## Minimum width of a surviving hairpin dislocation

A hairpin dislocation consists of two long parallel arms joined at a closed end. The arms carry opposite Burgers vectors when both line directions are chosen alike. They attract each other, while the lattice resists their glide. The balance of the two effects gives the smallest spacing at which the arms can remain at rest during an anneal.

### Premises and conventions

1. The crystal is a linear, isotropic elastic solid with shear modulus $G$ and Poisson ratio $\nu$, where $-1<\nu<1/2$.
2. The part of the hairpin considered is far from its ends and from free surfaces compared with the arm spacing $w$. There the arms are treated as infinite straight lines along $z$.
3. Both arms lie in the glide plane $y=0$. Their Burgers vectors, of length $b$, point along $\pm x$, so both arms are pure edge dislocations.
4. The arms move by glide, without climb. No stress acts on an arm other than that of its partner.
5. An arm stays at rest as long as the magnitude of the glide force per length does not exceed $\tau b$. Above this threshold it moves in the direction of the force. The stress $\tau>0$ is the lattice resistance at the anneal temperature and is the same for both arms.
6. The closed end is pinned. Survival means that the long middle part of the hairpin does not close.

Tensile stress is positive. The slip across the glide plane is the displacement $u_x$ just above the plane minus that just below it. A dislocation at $x=0$ is called positive if the slip is $+b$ for $x<0$ and zero for $x>0$.

### Stress field of one arm

Let $r^2=x^2+y^2$, and let $\theta$ be the polar angle with $-\pi<\theta<\pi$. For a positive edge dislocation at the origin, take the plane-strain displacement

$$
u_x=\frac{b}{2\pi}\left[\theta+\frac{xy}{2(1-\nu)r^2}\right],
$$

$$
u_y=-\frac{b}{2\pi}\left[\frac{1-2\nu}{2(1-\nu)}\ln\frac{r}{r_*}+\frac{x^2-y^2}{4(1-\nu)r^2}\right].
$$

The reference length $r_*$ shifts the whole body rigidly and does not affect the stress. Across the negative $x$ axis, $\theta$ changes from $-\pi$ below to $\pi$ above. The remaining terms are continuous there, so the slip is $b$, as required.

The shear strain follows by differentiation:

$$
\begin{aligned}
\gamma_{xy}&=\frac{\partial u_x}{\partial y}+\frac{\partial u_y}{\partial x}\\
&=\frac{b}{2\pi}\left[\frac{x}{r^2}+\frac{x(x^2-y^2)}{2(1-\nu)r^4}-\frac{(1-2\nu)x}{2(1-\nu)r^2}-\frac{xy^2}{(1-\nu)r^4}\right].
\end{aligned}
$$

The first and third terms combine to $x/[2(1-\nu)r^2]$. Hence

$$
\gamma_{xy}=\frac{b}{4\pi(1-\nu)}\,\frac{x\,(r^2+x^2-y^2-2y^2)}{r^4}
=\frac{b}{2\pi(1-\nu)}\,\frac{x(x^2-y^2)}{r^4}.
$$

The normal strains add up to the dilatation

$$
e=\frac{\partial u_x}{\partial x}+\frac{\partial u_y}{\partial y}
=-\frac{b(1-2\nu)}{2\pi(1-\nu)}\frac{y}{r^2}.
$$

Hooke's law in plane strain reads $\sigma_{xy}=G\gamma_{xy}$ and $\sigma_{ii}=2G[\partial_i u_i+\nu e/(1-2\nu)]$ for $i=x,y$, without summation over $i$. With

$$
D=\frac{Gb}{2\pi(1-\nu)},
$$

it gives

$$
\sigma_{xx}=-D\frac{y(3x^2+y^2)}{r^4},\qquad
\sigma_{yy}=D\frac{y(x^2-y^2)}{r^4},\qquad
\sigma_{xy}=D\frac{x(x^2-y^2)}{r^4}.
$$

Away from the line, differentiation confirms both equations of equilibrium,

$$
\partial_x\sigma_{xx}+\partial_y\sigma_{xy}=0,\qquad
\partial_x\sigma_{xy}+\partial_y\sigma_{yy}=0.
$$

The line must also carry no net applied force. On a circle of radius $r$, the tractions are

$$
t_x=-\frac{D}{r}\sin2\theta,\qquad t_y=\frac{D}{r}\cos2\theta.
$$

Both integrate to zero around the circle. The displacement therefore describes a dislocation without an added line force. Additional core fields, which decay faster than $1/r$, are set to zero in this model.

On the glide plane, where $y=0$, the shear stress reduces to

$$
\sigma_{xy}(x,0)=\frac{D}{x}.
$$

It is positive ahead of a positive dislocation and negative behind it.

### Force between the arms

When a positive dislocation advances by $\delta x$, the material above the glide plane slips by $b$ relative to that below it over an additional area $\delta x$ per unit line length. A shear stress $\sigma_{xy}$ from another source does the work $\sigma_{xy}b\,\delta x$ during this slip. The glide force per length is therefore

$$
f_x=\sigma_{xy}b.
$$

This is the glide component of the Peach–Koehler force. For a negative dislocation the slip has the opposite sign, and $f_x=-\sigma_{xy}b$.

Place the negative arm at $x=0$ and the positive arm at $x=w$. The sum of their slips is $b$ for $0<x<w$ and zero outside this strip. The hairpin thus bounds a slipped strip of width $w$.

At the positive arm, the negative arm produces the stress $-D/w$. At the negative arm, the positive arm produces $D/(0-w)=-D/w$. The forces are

$$
f_x^{(+)}=b\left(-\frac{D}{w}\right)=-\frac{Db}{w},\qquad
f_x^{(-)}=-b\left(-\frac{D}{w}\right)=+\frac{Db}{w}.
$$

Each arm is pulled toward the other with the force per length

$$
f(w)=\frac{Gb^2}{2\pi(1-\nu)w}.
$$

### Balance with the lattice resistance

The arms can rest when $f(w)\le\tau b$. Division by $b$ gives $D/w\le\tau$, or $w\ge w_c$, with

$$
\boxed{\,w_c=\frac{Gb}{2\pi(1-\nu)\tau}\,}.
$$

One factor $b$ cancels because both the attraction and the resistance are forces on a dislocation of Burgers vector length $b$.

The mobility of both arms introduces no factor of two. If the spacing shrinks by $\delta w$, the elastic energy released per length is $f(w)\,\delta w$. The distances moved by the two approaching arms add up to $\delta w$, so the work against the resistance is $\tau b\,\delta w$. The energy balance gives the same threshold, however the motion is divided between the arms.

### Why a narrower pair annihilates

For $w<w_c$, the attraction exceeds the resistance and the arms approach. Since $f$ is proportional to $1/w$, the excess force grows as they do so. The motion therefore does not stop at a smaller spacing.

The closing time follows if each arm has the speed $M(f-\tau b)$ above threshold, with a constant mobility $M>0$. Both arms contribute to the change of spacing:

$$
\frac{dw}{dt}=-2M\left(\frac{Db}{w}-\tau b\right)
=-2M\tau b\left(\frac{w_c}{w}-1\right).
$$

For an initial spacing $w_i<w_c$, separation of variables gives

$$
t_{\mathrm{close}}=\frac{1}{2M\tau b}\int_0^{w_i}\frac{w\,dw}{w_c-w}
=\frac{1}{2M\tau b}\left[w_c\ln\frac{w_c}{w_c-w_i}-w_i\right].
$$

The integral follows from $w/(w_c-w)=-1+w_c/(w_c-w)$. The time is finite for every $w_i<w_c$ and diverges as $w_i$ approaches $w_c$ from below. With this mobility law, a narrower pair annihilates if the anneal lasts at least $t_{\mathrm{close}}$. A pair at or above $w_c$ remains at rest.

### Role of the pinned end

The pinning premise excludes a second way for the hairpin to disappear: retreat of its closed end along the arms. Let $r_0$ be the effective core radius, defined so that the pair energy given by the elastic law vanishes at $w=r_0$. Integration of the attraction then gives the energy per length of hairpin,

$$
E(w)=\int_{r_0}^{w}\frac{Db}{s}\,ds=Db\ln\frac{w}{r_0}.
$$

If the end retreats by $\delta L$, the energy released is $E(w)\,\delta L$. The end sweeps the area $w\,\delta L$. If its resistance is also $\tau$, the work against this resistance is $\tau bw\,\delta L$. An unpinned end can therefore be at rest only if

$$
Db\ln\frac{w}{r_0}\le\tau bw,
\qquad\text{that is,}\qquad
w\ge w_c\ln\frac{w}{r_0}.
$$

At $w=w_c$ this condition fails whenever $w_c>e\,r_0$, where $e$ here denotes the base of natural logarithms. Thus $w_c$ is the minimum width against closure of the arms, and it is the survival width of the hairpin when the end is pinned.

### Numerical illustration: silicon at 900 °C

The lattice resistance is given as 30 MPa at the anneal temperature. The elastic constants of silicon are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa (compiled values, Oses 2018, temperature not stated). The model assumes that these values apply at the anneal temperature. It also assumes a Burgers vector length of 0.38 nm.

The isotropic solid of the model is defined by averaging the cubic stiffness tensor over all orientations. This average preserves the two invariants $C_{iijj}$ and $C_{ijij}$, with repeated indexes summed. In terms of the isotropic constants $\lambda$ and $G$,

$$
9\lambda+6G=3C_{11}+6C_{12},\qquad
3\lambda+12G=3C_{11}+6C_{44}.
$$

Their solution is

$$
G=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad
\lambda=\frac{C_{11}+4C_{12}-2C_{44}}{5},\qquad
\nu=\frac{\lambda}{2(\lambda+G)}.
$$

The results are $G=$ 68.0 GPa and $\nu=$ 0.218. The boxed formula then gives

$w_c=$ **175 nm**.

Two trial spacings show the direction of the criterion. At 100 nm, each arm feels an attractive shear stress of 52.6 MPa from its partner. This exceeds the resistance, so the pair closes. At 250 nm, the stress is 21.0 MPa. This is below the resistance, so the arms remain at rest.

At what spacing does the attraction between the arms fall to the lattice resistance? The plot shows the attractive shear stress $D/w$ against the spacing $w$ for the silicon constants above, with $b=$ 0.38 nm and $\tau=$ 30 MPa held fixed. The curve meets the resistance at $w_c=$ 175 nm, with the closing trial pair to the left of this width and the surviving one to the right.

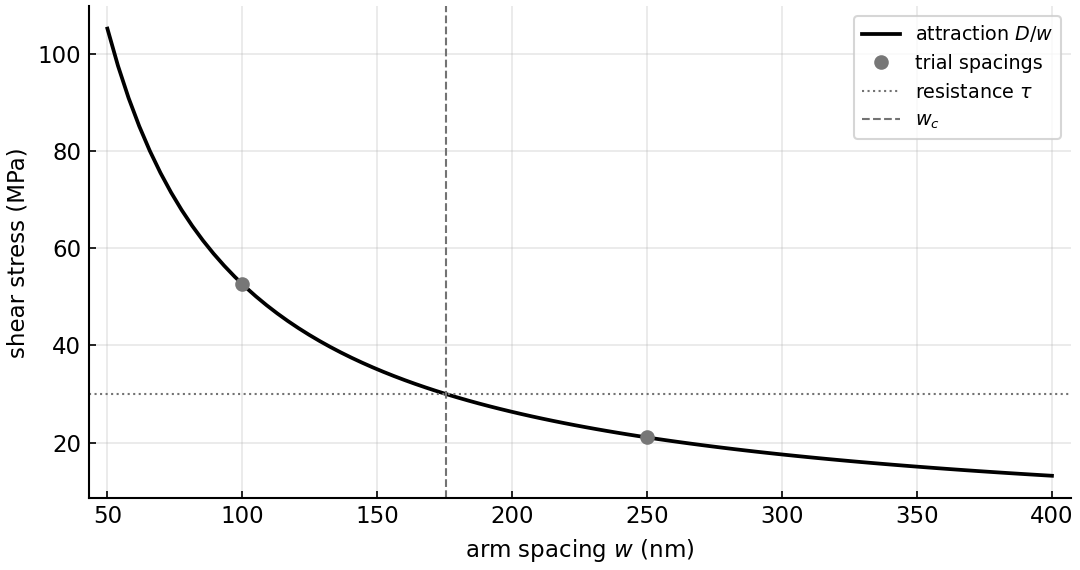

For an assumed core radius $r_0=b$ and an assumed resistance $\tau$ of the closed end, the energy release at the closed end of a hairpin of width $w_c$ is $\ln(w_c/r_0)=$ 6.13 times the work against the resistance. An unpinned end with this resistance therefore cannot remain at rest. The calculated width is a result of the isotropic model with its assumed parameters.